# Edge terms and corner charge: an error budget

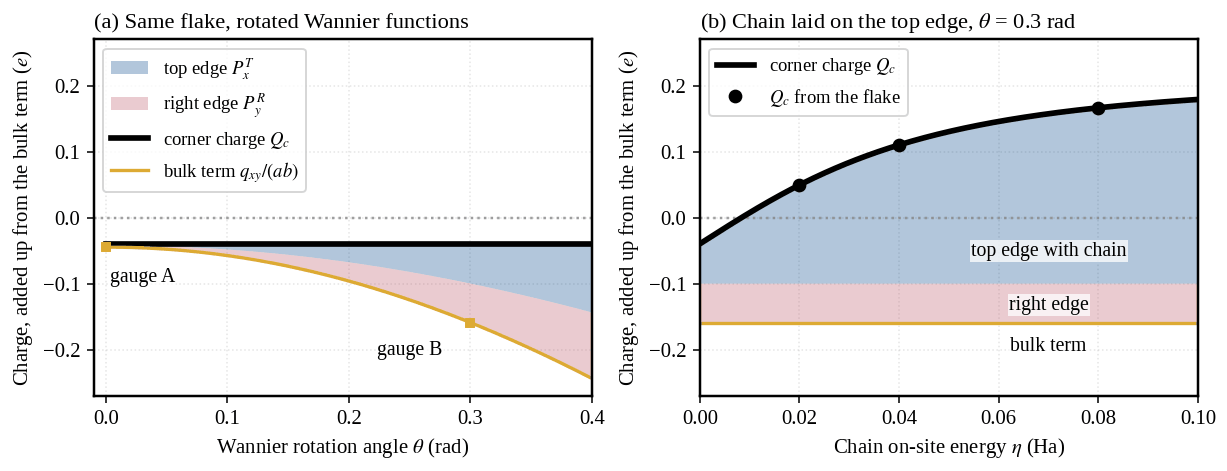

The flake is a non-interacting tight-binding model insulator with cell $a\times b$. Modulo $e$, its top-right corner charge is

$$Q_c=\frac{q_{xy}}{ab}+P_x^T+P_y^R,$$

with $q_{xy}$ the cell's quadrupole moment and $P_x^T$, $P_y^R$ the edge polarizations. The angle $\theta$ mixes occupied Wannier functions. In (b), a neutral insulating chain, unpolarized at $\eta=0$, lies uncoupled on the top edge.

**Exercise.** You tolerate an error of $0.02\,e$ in $Q_c$.

1. For which $\theta$ can both edge terms in (a) be dropped?
2. For which $\eta$ can the chain in (b) be ignored?
3. Which error can a better choice of Wannier functions reduce?

**Solution**

1. The error is the gap between the yellow and black curves. Black lies at $-0.04\,e$, and yellow reaches $-0.06\,e$ at $\theta\approx0.11$ rad. Below that, the bulk term suffices. At $0.4$ rad the error is $0.20\,e$, five times $|Q_c|$.

2. The error is the rise of the black curve from its left end. It reaches $0.02\,e$ at $\eta\approx0.004$ Ha. At $0.10$ Ha it is $0.18-(-0.04)=0.22\,e$.

3. Only the first. Rotation redistributes a fixed $Q_c$ among the three terms; the chain changes $Q_c$ itself while the bulk term stays put.